Dear colleague,

The growth per cycle of your ultraviolet-assisted ZrO₂ on an Al mirror depends on the thickness already deposited, because the light reflected by the mirror interferes with the incoming light at the surface where the photochemistry happens. In the model derived below, one cycle on a film of thickness $h$ adds

$$g(h)=g_0\left\{1-\exp\!\left[-\sigma F\,|1+r(h)|^2\right]\right\},$$

where $g_0$ is the saturated growth per cycle, $\sigma$ the photolysis cross section, $F$ the incident photon fluence per cycle and $r(h)$ the amplitude reflectance of the whole stack, referred to the top surface. For a transparent film of index $n$ the growth repeats each time the thickness increases by $\lambda/(2n)$.

## What I assume

**Optics.** Monochromatic, coherent, linearly polarised light of vacuum wavelength $\lambda$ falls at normal incidence on a flat stack. The gas has index 1. The film has a real index $n>1$ and thickness $h$. The mirror is so thick that no wave returns from its far side, and its complex index is $N=n_s+i\kappa$ with $n_s>0$ and $\kappa>0$. All media are nonmagnetic. Fields vary as $e^{-i\omega t}$, so a positive $\kappa$ means absorption. I write $k=2\pi/\lambda$.

**Chemistry.** Each illumination starts with every surface site carrying an intact photolabile group. These groups form a layer much thinner than the wavelength at the top surface, and their effect on the optical field is left out. A group is photolysed at a rate proportional to the squared electric field at its site. The rest of the cycle turns each photolysed site into film and leaves the others intact. There is no growth in the dark. Full photolysis adds $g_0$, and the thickness stays fixed at $h$ while the light is on.

**Cross section.** The incident wave alone, with amplitude $E_0$, carries the photon flux

$$\Phi=\frac{\varepsilon_0c|E_0|^2}{2\hbar\omega}.$$

I define $\sigma$ so that the photolysis rate per intact group is $\sigma\Phi$ when the field at the group has amplitude $E_0$. It includes the probability that an absorbed photon leads to photolysis, and I take it to be independent of $h$.

## From the surface field to the growth

Let the gas occupy $z<0$ and the film $0<z<h$. In the gas the field is

$$E(z)=E_0\left(e^{ikz}+r\,e^{-ikz}\right).$$

At the surface this gives $E(0)=E_0(1+r)$. At normal incidence the field lies in the surface plane, and its tangential component is continuous. The values just above and just below the surface therefore agree, so the active layer has one well-defined field. Its direction is the same at every thickness, so the orientation factor of the groups stays inside $\sigma$.

Define the surface enhancement

$$S(h)=|1+r(h)|^2.$$

The rate per intact group is then $\sigma\Phi S$. If $\theta$ is the fraction of groups still intact,

$$\frac{d\theta}{dt}=-\sigma\,\Phi(t)\,S(h)\,\theta,\qquad \theta(0)=1.$$

Since $h$ is fixed during the exposure, $S$ is a constant. Dividing by $\theta$ and integrating over the pulse gives

$$\ln\theta=-\sigma S(h)\int\Phi\,dt=-\sigma F\,S(h).$$

The pulse shape has dropped out, and the fluence remains. The photolysed fraction is $1-\theta$. With the dimensionless dose $D=\sigma F$, the growth is

$$g(h)=g_0\left[1-e^{-D\,S(h)}\right]. \tag{1}$$

The factor $S$ contains the interference term between the incident and reflected fields. It differs from the net energy flux into the stack, which is proportional to $1-|r|^2$. The lossless mirror treated below shows how different the two can be.

## The field on a film-covered mirror

Write the field in the film as $E_0(Ae^{inkz}+Be^{-inkz})$ and in the mirror as $E_0Ce^{iNk(z-h)}$. The mirror wave decays with depth because $\kappa>0$.

Two quantities are continuous at each interface. One is the tangential electric field. The other is the tangential magnetic field, since there is no surface current. Faraday's law gives $\partial_zE=i\omega\mu_0H$ in these nonmagnetic media, so $\partial_zE$ is continuous as well.

At $z=h$ the two conditions are

$$Ae^{inkh}+Be^{-inkh}=C,\qquad n\left(Ae^{inkh}-Be^{-inkh}\right)=NC.$$

Eliminating $C$ gives the ratio of the returning wave to the arriving wave at the mirror:

$$\frac{Be^{-inkh}}{Ae^{inkh}}=\rho,\qquad \rho=\frac{n-N}{n+N}.$$

At the top of the film the same ratio is

$$\frac{B}{A}=w,\qquad w=\rho\,e^{2inkh}.$$

The exponential is the phase of one round trip through the film.

At $z=0$ the two conditions become

$$1+r=A(1+w),\qquad 1-r=nA(1-w).$$

Adding them yields $2=A[(1+w)+n(1-w)]$. Substituting this $A$ into the first condition gives

$$1+r=\frac{2(1+w)}{(1+w)+n(1-w)}=\frac{2(1+w)}{(n+1)-(n-1)w}. \tag{2}$$

For $h=0$ we have $w=\rho$ and $1+\rho=2n/(n+N)$. The denominator of (2) becomes $2n(1+N)/(n+N)$, so $1+r=2/(1+N)$. This is the bare-mirror value, and the film index has cancelled as it must.

## The oscillation and its period

Write $\rho=p\,e^{i\varphi}$ with $p=|\rho|$, and define the phase

$$\psi=\frac{4\pi nh}{\lambda}+\varphi,$$

so that $w=pe^{i\psi}$. The modulus satisfies $0<p<1$. It is below 1 because

$$|n+N|^2-|n-N|^2=4nn_s>0,$$

and above 0 because $N$ is complex while $n$ is real.

Taking the squared modulus of (2) gives

$$S=\frac{4\left(1+p^2+2p\cos\psi\right)}{(n+1)^2+(n-1)^2p^2-2(n^2-1)p\cos\psi}. \tag{3}$$

The thickness enters through $\cos\psi$. To locate the extrema, differentiate with respect to $u=\cos\psi$. If $Q$ denotes the denominator of (3), the quotient rule gives

$$\frac{dS}{du}=\frac{8p\left[(n+1)^2+(n-1)^2p^2+(n^2-1)(1+p^2)\right]}{Q^2}.$$

The terms in the bracket combine to $2n[(n+1)+(n-1)p^2]$, hence

$$\frac{dS}{du}=\frac{16np\left[(n+1)+(n-1)p^2\right]}{Q^2}>0. \tag{4}$$

So $S$ rises strictly with $\cos\psi$. By (1), $g$ rises strictly with $S$ at any positive dose. The growth therefore has the same fundamental period in $\psi$ as the cosine, namely $2\pi$. The corresponding thickness change $\Lambda$ obeys $4\pi n\Lambda/\lambda=2\pi$, so

$$\Lambda=\frac{\lambda}{2n}. \tag{5}$$

The dose changes the shape and height of the oscillation but leaves this period alone. A period read from your thickness series thus gives the film index as $n=\lambda/(2\Lambda)$.

The maxima lie at $\psi=2\pi m$ and the minima halfway between them. To fix the phase, multiply the numerator and denominator of $\rho$ by the conjugate of $n+N$:

$$\rho=\frac{n^2-n_s^2-\kappa^2-2in\kappa}{|n+N|^2}.$$

Its imaginary part is negative, so $\varphi=-\arccos(\mathrm{Re}\,\rho/p)$, which lies between $-\pi$ and 0. The first maximum and the first minimum on the growing film are at

$$h_{\max}=\frac{\lambda|\varphi|}{4\pi n},\qquad h_{\min}=h_{\max}+\frac{\lambda}{4n}. \tag{6}$$

Putting $w=p$ and $w=-p$ into (2) gives the extreme enhancements

$$S_{\max}=\left[\frac{2(1+p)}{(1+p)+n(1-p)}\right]^2,\qquad
S_{\min}=\left[\frac{2(1-p)}{(1-p)+n(1+p)}\right]^2. \tag{7}$$

At the minimum, $r$ is real and negative. The intensity in the gas is then proportional to $1+r^2+2r\cos 2kz$, which is smallest at $z=0$, so the surface sits at a node of the standing wave.

The limit $p\to1$ describes a lossless mirror. There $(1-w)/(1+w)=-i\tan(\psi/2)$, and (2) becomes

$$1+r=\frac{2}{1-in\tan(\psi/2)},\qquad S=\frac{4}{1+n^2\tan^2(\psi/2)}.$$

The enhancement runs from 0 to 4. In the same limit

$$r=\frac{1+in\tan(\psi/2)}{1-in\tan(\psi/2)}$$

has modulus 1 at every thickness, so the net energy flux is zero throughout. A growth law based on that flux would predict no growth at all, whereas the field at the surface drives photolysis everywhere except at the nodes.

## Which fluence shows the effect best

Two measures of the modulation respond differently to dose. The first is the ratio of the largest to the smallest growth,

$$\frac{g_{\max}}{g_{\min}}=\frac{1-e^{-DS_{\max}}}{1-e^{-DS_{\min}}}.$$

It tends to $S_{\max}/S_{\min}$ as $D\to0$ and to 1 as $D\to\infty$. It falls steadily in between. To see this, set $x=DS$ and note that

$$\frac{d}{dD}\ln\left(1-e^{-DS}\right)=\frac{1}{D}\,\frac{x}{e^x-1}.$$

The function $x/(e^x-1)$ decreases for $x>0$, because the numerator of its derivative, $e^x-1-xe^x$, vanishes at $x=0$ and has the negative slope $-xe^x$. The logarithm of $g_{\max}$ therefore grows more slowly with dose than the logarithm of $g_{\min}$.

The second measure is the difference,

$$\Delta g=g_0\left(e^{-DS_{\min}}-e^{-DS_{\max}}\right).$$

It vanishes at zero dose and at infinite dose. Its derivative is proportional to $S_{\max}e^{-DS_{\max}}-S_{\min}e^{-DS_{\min}}$, which starts positive and changes sign once, at

$$D^*=\frac{\ln(S_{\max}/S_{\min})}{S_{\max}-S_{\min}}. \tag{8}$$

This dose gives the largest absolute difference between the maximum and the minimum growth per cycle. To resolve the oscillation against a fixed thickness error, aim for $D^*$. To approach saturation at every thickness, make $DS_{\min}$ large, since the node is the last place to saturate.

The growth per cycle at a dose of $D=$ 0.5 is compared with that at $D=$ 10 as the film thickens, on a logarithmic growth axis. The wavelength is 254 nm, and the assumed model values are $n=$ 2.2, $n_s=$ 0.2, $\kappa=$ 2.9 and $g_0=$ 0.1 nm. The higher dose raises the maxima only by a factor of 1.2 and the minima by a factor of 20, yet the growth at the nodes stays far below saturation, and the period is the same for both doses.

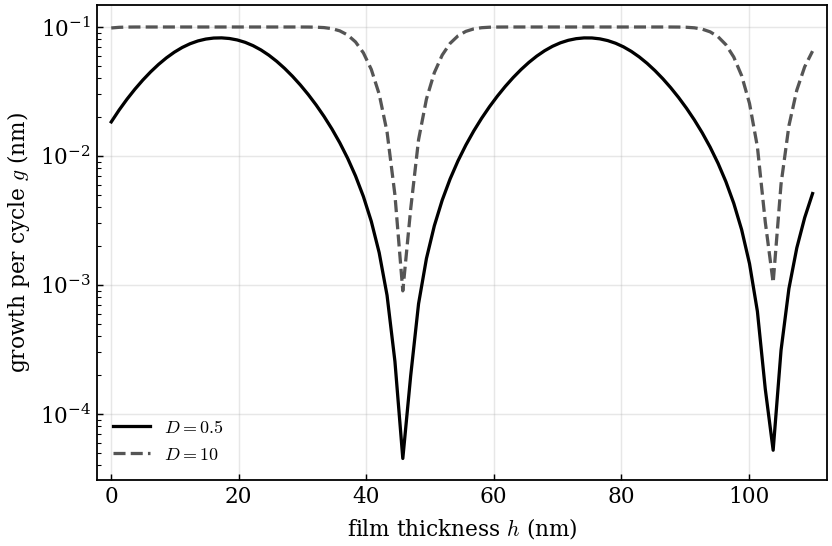

## How many cycles one oscillation takes

The oscillation is periodic in thickness, but your run sheet counts cycles. For this part I add one premise: the cycle number $j$ is treated as a continuous variable, with $dh/dj=g(h)$. One thickness period then takes

$$J=\int_0^{\Lambda}\frac{dh}{g(h)}=\frac{1}{g_0}\int_0^{\Lambda}\frac{dh}{1-e^{-DS(h)}} \tag{9}$$

cycles. Thicknesses with slow growth contribute most per unit thickness, so the run lingers near the nodes.

Simple bounds on $J$ follow from the inequality $e^x>1+x$ for $x\neq0$. Used at $-x$, it gives $1-e^{-x}<x$. Used at positive $x$, it gives $e^{-x}<1/(1+x)$, hence $1-e^{-x}>x/(1+x)$. Together, for $x>0$,

$$\frac1x<\frac{1}{1-e^{-x}}<1+\frac1x.$$

Set $x=DS(h)$ and integrate over a period:

$$\frac{\Lambda}{g_0D}\left\langle\frac1S\right\rangle<J<\frac{\Lambda}{g_0}\left(1+\frac{1}{D}\left\langle\frac1S\right\rangle\right). \tag{10}$$

The angle brackets denote the average over one thickness period. Since $\psi$ is linear in $h$, this is also the average over $\psi$.

To evaluate it, divide the reciprocal of (3) into a constant and a remainder:

$$\frac1S=-\frac{n^2-1}{4}+\frac{n\left[(n+1)+(n-1)p^2\right]}{2\left(1+p^2+2p\cos\psi\right)}.$$

The standard integral of $1/(a+b\cos\psi)$ over a full turn, valid for $a>|b|$, has the average $1/\sqrt{a^2-b^2}$. Here $a=1+p^2$ and $b=2p$. The condition holds because $a-b=(1-p)^2>0$, and the root is $1-p^2$. Putting both terms over a common denominator gives

$$\left\langle\frac1S\right\rangle=\frac{(n+1)^2+(n-1)(3n+1)p^2}{4(1-p^2)}. \tag{11}$$

As $p\to1$ at fixed $n$ and $D$, this average diverges, and by (10) so does $J$. A better mirror makes the film wait longer at each node. Equation (1) also applies to a sample started at any chosen thickness.

## A worked case for your stack

Take a lamp wavelength of 254 nm and an incident energy fluence of $U=$ 0.4 J/cm² per cycle. The remaining parameters are assumed, round values for a model of ZrO₂ on Al: a film index $n=$ 2.2, a mirror index with $n_s=$ 0.2 and $\kappa=$ 2.9, a cross section $\sigma=$ 10⁻¹⁸ cm², and a saturated growth $g_0=$ 0.1 nm per cycle. The numbers that follow belong to this model and are not measured properties of the two materials.

Each photon carries the energy $2\pi\hbar c/\lambda$, so the photon fluence is

$$F=\frac{U\lambda}{2\pi\hbar c}.$$

This gives $F=$ 5.11 × 10¹⁷ cm⁻² and the dose $D=$ 0.511. The mirror coefficient has modulus $p=$ 0.936 and phase $\varphi=$ −1.85 rad. Equation (5) gives the thickness period $\Lambda=$ 57.7 nm. In the table below, $S$ for the bare mirror follows from $1+r=2/(1+N)$, the thicknesses and $S$ at the two extrema follow from (6) and (7), and the growth in every row follows from (1).

| Surface | Thickness (nm) | $S$ | Growth per cycle (nm) |
|---|---|---|---|
| Bare mirror | 0 | 0.406 | 0.0188 |
| First maximum | 17.0 | 3.47 | 0.0831 |
| First minimum | 45.8 | 8.81 × 10⁻⁴ | 4.51 × 10⁻⁵ |

At this fluence the difference between maximum and minimum is 0.0830 nm per cycle. Equation (8) puts the largest difference at $D^*=$ 2.38, which needs an energy fluence of 1.86 J/cm² per cycle and gives 0.0998 nm per cycle.

At the original fluence, growing from the bare mirror to the first maximum takes 372 cycles by integrating $1/g$ over that interval. One full thickness period takes $J=$ 4.172 × 10⁴ cycles by (9), between the bounds 4.141 × 10⁴ and 4.199 × 10⁴ from (10) and (11). In this model, a continuous run therefore climbs quickly through the first maximum and then spends most of its cycles near the node at 45.8 nm.